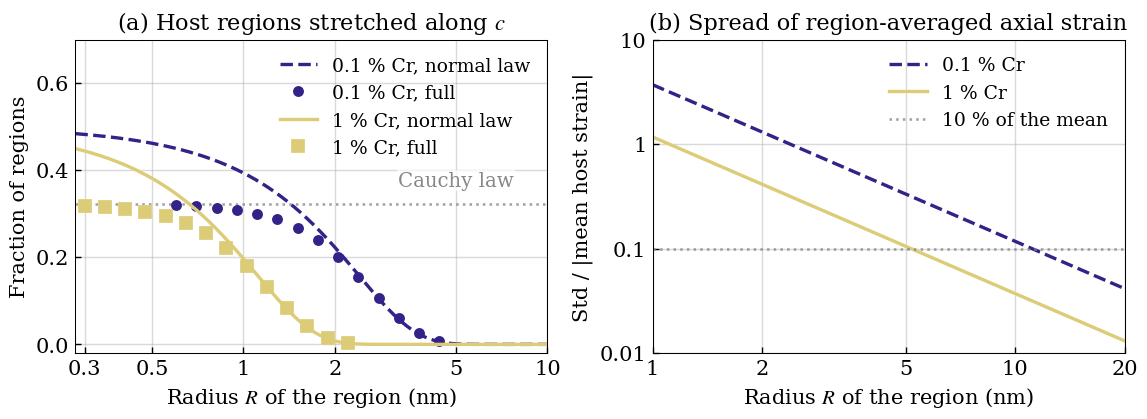

The next calculation should test the normal law on the real corundum lattice. The curves and points describe Cr in V₂O₃ as independent misfit points in an isotropic elastic continuum, with size effect only. They count host regions stretched along $c$ while the host on average is compressed.

**Working range.** In panel (a), the yellow squares settle onto their solid curve near $R = 1$ nm. With $n = 0.396$ dopants per nm³, such a sphere holds on average $N = 4\pi nR^3/3 \approx 1.7$ dopants. The blue circles should join the dashed curve at a radius $10^{1/3} \approx 2.15$ times larger, and they do. So $N \gtrsim 2$ is enough for an absolute error below 0.01. The relative error is less kind: at the last yellow square, the normal law is about 25% too low.

Panel (b) cannot supply this criterion. Its dashed line keeps one slope from 1 to 2 nm, where the normal law overestimates the 0.1% Cr fraction in (a), because the variance stays simple while the distribution changes shape.

**Calculation.** Place Cr at random on the V sites, sum the dopant strain fields, add the uniform free-surface strain, and average over the host V sites in each sphere.

- Use $N = 0.5$, 2 and 8: $R = 0.67$, 1.06 and 1.69 nm at 1% Cr, and 2.15 times these radii at 0.1%.
- Include dopants out to $5R$. In the continuum, the variance left out is $1/5^3$, or 0.8%.
- Draw 40,000 arrangements per case, for a sampling error of at most 0.0025 in the fraction.
- Record the mean strain as well, since the lattice sum can shift it by several per cent.

**Decision.** If both compositions match the normal law within 0.01 at $N = 2$ and 8, use it for fractions from $N = 2$ upwards. If only the 1% case departs, suspect the lattice spacing, which is larger relative to $R$ there. If both depart equally, check the shifted mean first. For rare stretched regions, keep the full distribution.